\section*{Centre and edge depletion above an isolated reactive pad}

\subsection*{Statement}

An open silicon pad of radius $a$ lies in a flat oxide mask under an SF$_6$ plasma. Fluorine radicals of density $n$ diffuse to it with coefficient $D$ and react on it. The premises are:
\begin{itemize}
\item The gas fills the half-space $z>0$ and is in a steady state. Near the pad it has no volume source or loss of radicals and no flow.
\item Far from the pad the density is $n_0$, a fixed value.
\item The mask is inert. On the pad the net radical flux into the surface is $kn$, with a constant reaction velocity $k$.
\item The mean free path is short compared with the open structure, and the etched depth is neglected in the gas problem.
\end{itemize}
Thus
\begin{equation}
\nabla^2 n=0,\qquad
D\,\frac{\partial n}{\partial z}\bigg|_{z=0}=
\begin{cases} kn, & r<a,\\ 0, & r>a.\end{cases}
\label{eq:bvp}
\end{equation}
Let $\delta(r)=1-n(r,0)/n_0$ be the fractional depletion at the surface and $\kappa=ka/D$. To first order in $\kappa$,
\begin{equation}
\delta(r)=\frac{2\kappa}{\pi}\,E\!\left(\frac{r^2}{a^2}\right),\qquad
E(m)=\int_0^{\pi/2}\!\sqrt{1-m\sin^2\varphi}\;d\varphi ,
\label{eq:profile}
\end{equation}
for $r\le a$. The centre and the edge therefore have
\begin{equation}
\delta_{\mathrm c}=\frac{ka}{D},\qquad
\delta_{\mathrm e}=\frac{2}{\pi}\,\frac{ka}{D}.
\label{eq:result}
\end{equation}
The first-order values exceed the solution of \eqref{eq:bvp} by at most $\kappa^2$ and never fall below it.

If oxide also covers the middle of the pad, $r<b$, so that silicon is open for $b<r<a$, then with $\beta=b/a$
\begin{equation}
\delta_{\mathrm c}=(1-\beta)\kappa,\qquad
\delta_{\mathrm e}=\left[\frac{2}{\pi}-g(\beta)\right]\kappa,\qquad
g(\beta)=\frac{2\beta^2}{\pi}\int_0^{\pi/2}\!\frac{\cos^2 t\;dt}{\sqrt{1-\beta^2\sin^2 t}} .
\label{eq:ring}
\end{equation}
Here $\delta_{\mathrm c}$ belongs to the gas above the middle of the oxide island and $\delta_{\mathrm e}$ to the outer edge of the silicon. The same error bound holds.

For etching whose local rate is proportional to $kn$, let $h_0$ be the depth reached in the chosen time if the density at the surface were $n_0$. The local depth is $h_0[1-\delta(r)]$, and the edge of a full pad is deeper than its centre by
\begin{equation}
\Delta h=\left(1-\frac{2}{\pi}\right)\frac{ka}{D}\,h_0 .
\label{eq:depth}
\end{equation}

\subsection*{Question}

The reference pad has $a=2$~mm and $h_0=50$~$\mu$m. The model assumes $D=0.02$~m$^2$/s and $k=0.4$~m/s at a wafer temperature of 300~K. How do the depletion at the centre, the depletion at the edge and the depth difference respond to each of the following changes? The etch time is fixed, and each change starts from the reference.
\begin{enumerate}
\item The pad radius is doubled.
\item The gas pressure is halved at fixed gas temperature, composition and $n_0$.
\item The far radical density $n_0$ is doubled at fixed $D$ and $k$.
\item The wafer is heated to 340~K at fixed $D$ and $n_0$. The reaction velocity follows an Arrhenius law with an assumed activation energy of 0.1~eV.
\item The middle of the pad is covered with oxide out to $b=1.5$~mm.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{Radius.} Doubling $a$ makes the consuming area four times as large, while the distances between its parts double. A sink depletes its surroundings in inverse proportion to distance, so the depletion doubles at both places. The depth difference doubles too.

\textbf{Pressure.} At fixed temperature and composition $D$ is inversely proportional to pressure, so it doubles. The same consumption is then supplied by half the density difference. Both depletions and the depth difference are halved, and the pad etches slightly faster.

\textbf{Radical density.} Consumption and supply are both proportional to $n_0$. The fractional depletions stay as they were. The depth reached in the fixed time doubles everywhere, and so does the depth difference.

\textbf{Wafer temperature.} Heating multiplies $k$ by a factor $q>1$, and both depletions rise by $q$. The pad still etches faster, but the rate at the centre grows by less than $q$, because fewer radicals remain there. The depth difference contains $q$ twice, once in the depletion and once in $h_0$, and grows as $q^2$.

\textbf{Covered middle.} A ring of radius $r'$ and width $dr'$ has the area $2\pi r'\,dr'$ and lies at the distance $r'$ from the centre. Its effect there is proportional to $dr'$ alone, so rings of equal width count equally. Covering three quarters of the radius removes three quarters of the depletion at the centre. The edge point lies farther from the covered part and loses a smaller share. As an estimate, let the covered disc act from its centre, at distance $a$. Its consumption $\pi b^2kn_0$ then contributes $\beta^2\kappa/2$ at the edge, which leaves about $0.355\,\kappa$ there, against $\kappa/4$ at the centre. The order should reverse, with the edge more depleted than the middle.

\subsection*{Calculation}

For the reference, $\kappa=ka/D=0.0400$. Equation \eqref{eq:result} gives a depletion of 4\,\% at the centre and 2.55\,\% at the edge. Equation \eqref{eq:depth} gives $\Delta h=0.727$~$\mu$m.

For the heated wafer, with temperatures $T_0$ and $T_1$ and activation energy $E_{\mathrm a}$,
\begin{equation}
q=\exp\!\left[\frac{E_{\mathrm a}}{k_{\mathrm B}}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=1.58.
\end{equation}
The rate at the centre is proportional to $k(1-\delta_{\mathrm c})$. Its ratio to the reference rate is, to first order in $\kappa$,
\begin{equation}
\frac{q(1-q\kappa)}{1-\kappa}\simeq q\,[1-(q-1)\kappa]=1.54 .
\end{equation}

For the covered middle, $\beta=0.750$ and $g(\beta)=0.307$. The bracket in \eqref{eq:ring} is 0.330, which is larger than $1-\beta=0.250$. The results are:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\delta_{\mathrm c}$ (\%) & $\delta_{\mathrm e}$ (\%) & $\Delta h$ ($\mu$m)\\
\hline
Reference & 4 & 2.55 & 0.727\\
Radius doubled & 8 & 5.09 & 1.45\\
Pressure halved & 2 & 1.27 & 0.363\\
$n_0$ doubled & 4 & 2.55 & 1.45\\
Wafer heated & 6.31 & 4.01 & 1.81\\
Middle covered & 1 & 1.32 & ---\\
\hline
\end{tabular}
\end{center}

The last row has no depth difference, since no silicon is open at the centre. Its reversal survives the error bound: the edge exceeds the centre by 0.318\,\% of $n_0$ in first order, and the correction can reduce this by at most $\kappa^2$, which is 0.160\,\%.

Covering the middle of the pad reverses the order of the two depletions, which are plotted to first order in $\kappa$ against the island radius $b$, with $a=2$~mm and $\kappa=0.0400$ held fixed. The centre starts out more depleted, but its curve falls faster and crosses that of the outer edge at $b=0.97$~mm. The estimate in which the covered disc acts from its centre follows the edge curve closely for a small island and lies increasingly above it as the island grows.

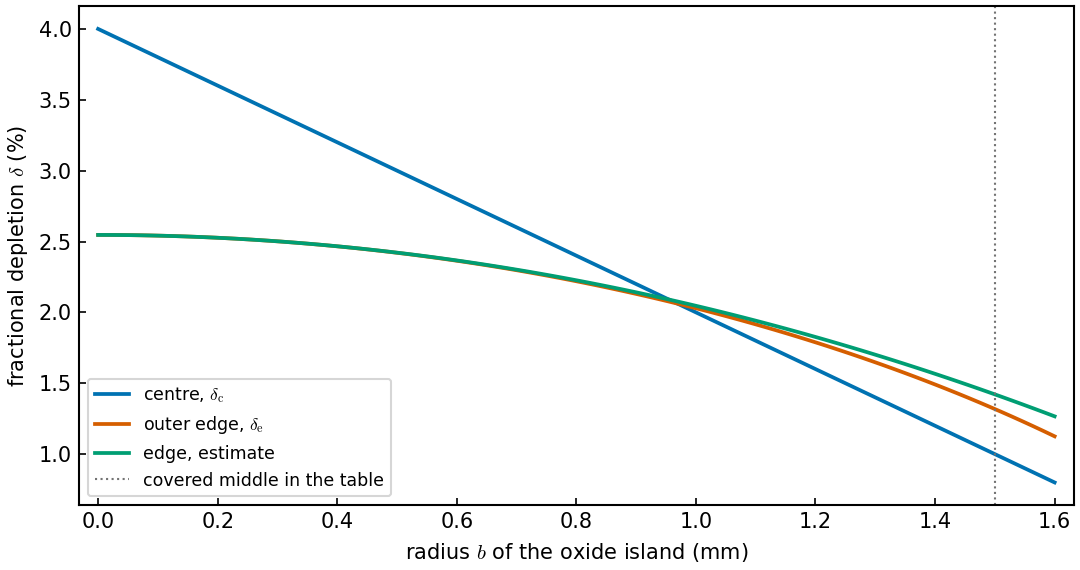

The diffusive premise can be checked with $D=\bar v\ell/3$, where $\ell$ is the mean free path and $\bar v=\sqrt{8k_{\mathrm B}T_{\mathrm g}/(\pi m_{\mathrm F})}$ is the mean speed of fluorine atoms of mass $m_{\mathrm F}=19$~amu. At an assumed gas temperature $T_{\mathrm g}=350$~K this gives $\ell=0.0961$~mm. Even after the pressure is halved, $\ell$ is less than a tenth of the pad radius. At the reference pressure it is less than a quarter of the width of the open ring.

\subsection*{Proof}

\textbf{Integral equation.} A point sink on an inert plane that takes up $Q$ radicals per unit time lowers the density at distance $\rho$ by $Q/(2\pi D\rho)$. This field satisfies Laplace's equation and has no normal derivative on the rest of the plane. Its flux through a hemisphere is
\begin{equation}
2\pi\rho^2\,D\,\frac{d}{d\rho}\left(-\frac{Q}{2\pi D\rho}\right)=Q .
\end{equation}
An area element $dA'$ of the open silicon $S$ takes up $Q=kn\,dA'$. Superposition gives, on the plane,
\begin{equation}
\delta=\kappa\,G[1-\delta],\qquad
G[f](\mathbf r)=\frac{1}{2\pi a}\int_S\frac{f(\mathbf r')\,dA'}{|\mathbf r-\mathbf r'|}.
\label{eq:inteq}
\end{equation}
To first order in $\kappa$ the $\delta$ on the right is dropped, so $\delta=\kappa\,G[1]$.

\textbf{Full pad.} Use polar coordinates $(\rho,\varphi)$ centred on the field point, which lies at distance $r\le a$ from the pad centre. Then $dA'/\rho=d\rho\,d\varphi$, and the integral over $\rho$ along both directions of a line gives the length of the chord through the field point. A line at angle $\varphi$ to the radius passes the centre at distance $r\sin\varphi$, so its chord is $2\sqrt{a^2-r^2\sin^2\varphi}$ long. Half a turn covers all lines:
\begin{equation}
\int_S\frac{dA'}{|\mathbf r-\mathbf r'|}
=\int_0^{\pi}2\sqrt{a^2-r^2\sin^2\varphi}\;d\varphi
=4a\,E\!\left(\frac{r^2}{a^2}\right).
\end{equation}
Division by $2\pi a$ and multiplication by $\kappa$ gives \eqref{eq:profile}. At the centre $E(0)=\pi/2$. At the edge $E(1)=\int_0^{\pi/2}\cos\varphi\,d\varphi=1$. These values give \eqref{eq:result}, and their difference times $h_0$ is \eqref{eq:depth}.

\textbf{Covered middle.} The contribution of the disc $r'<b$ is subtracted. At the centre it is $(1/2\pi a)\int_0^b2\pi\,dr'=\beta$. Seen from a point on the outer edge, a line at angle $\varphi$ to the direction of the centre cuts the covered disc in a chord of length $2\sqrt{b^2-a^2\sin^2\varphi}$, provided $|\sin\varphi|\le\beta$. With $\sin\varphi=\beta\sin t$,
\begin{equation}
\int_{r'<b}\frac{dA'}{|\mathbf r-\mathbf r'|}
=4\int_0^{\arcsin\beta}\!\sqrt{b^2-a^2\sin^2\varphi}\;d\varphi
=\frac{4b^2}{a}\int_0^{\pi/2}\!\frac{\cos^2t\;dt}{\sqrt{1-\beta^2\sin^2t}} .
\end{equation}
Division by $2\pi a$ gives $g(\beta)$ and hence \eqref{eq:ring}.

\textbf{Error bound.} First, $n\ge0$. Let $w=\max(-n,0)$, which vanishes outside a bounded region because $n$ tends to $n_0>0$. Multiplying $\nabla^2n=0$ by $w$ and integrating by parts with the boundary conditions gives
\begin{equation}
D\int_{z>0}|\nabla w|^2\,dV+k\int_S w^2\,dA=0 ,
\end{equation}
so $w=0$. Hence $1-\delta\ge0$, and \eqref{eq:inteq} gives $\delta\ge0$, since its kernel is positive. Written as
\begin{equation}
\delta=\kappa\,G[1]-\kappa\,G[\delta],
\end{equation}
the equation shows that the first-order value $\kappa\,G[1]$ is never below $\delta$. For the full pad $G[1]=(2/\pi)E(r^2/a^2)\le1$ for $r\le a$, and covering part of it lowers $G[1]$. Therefore $\delta\le\kappa$ on the silicon, and the neglected term obeys $0\le\kappa\,G[\delta]\le\kappa^2G[1]\le\kappa^2$ for $r\le a$.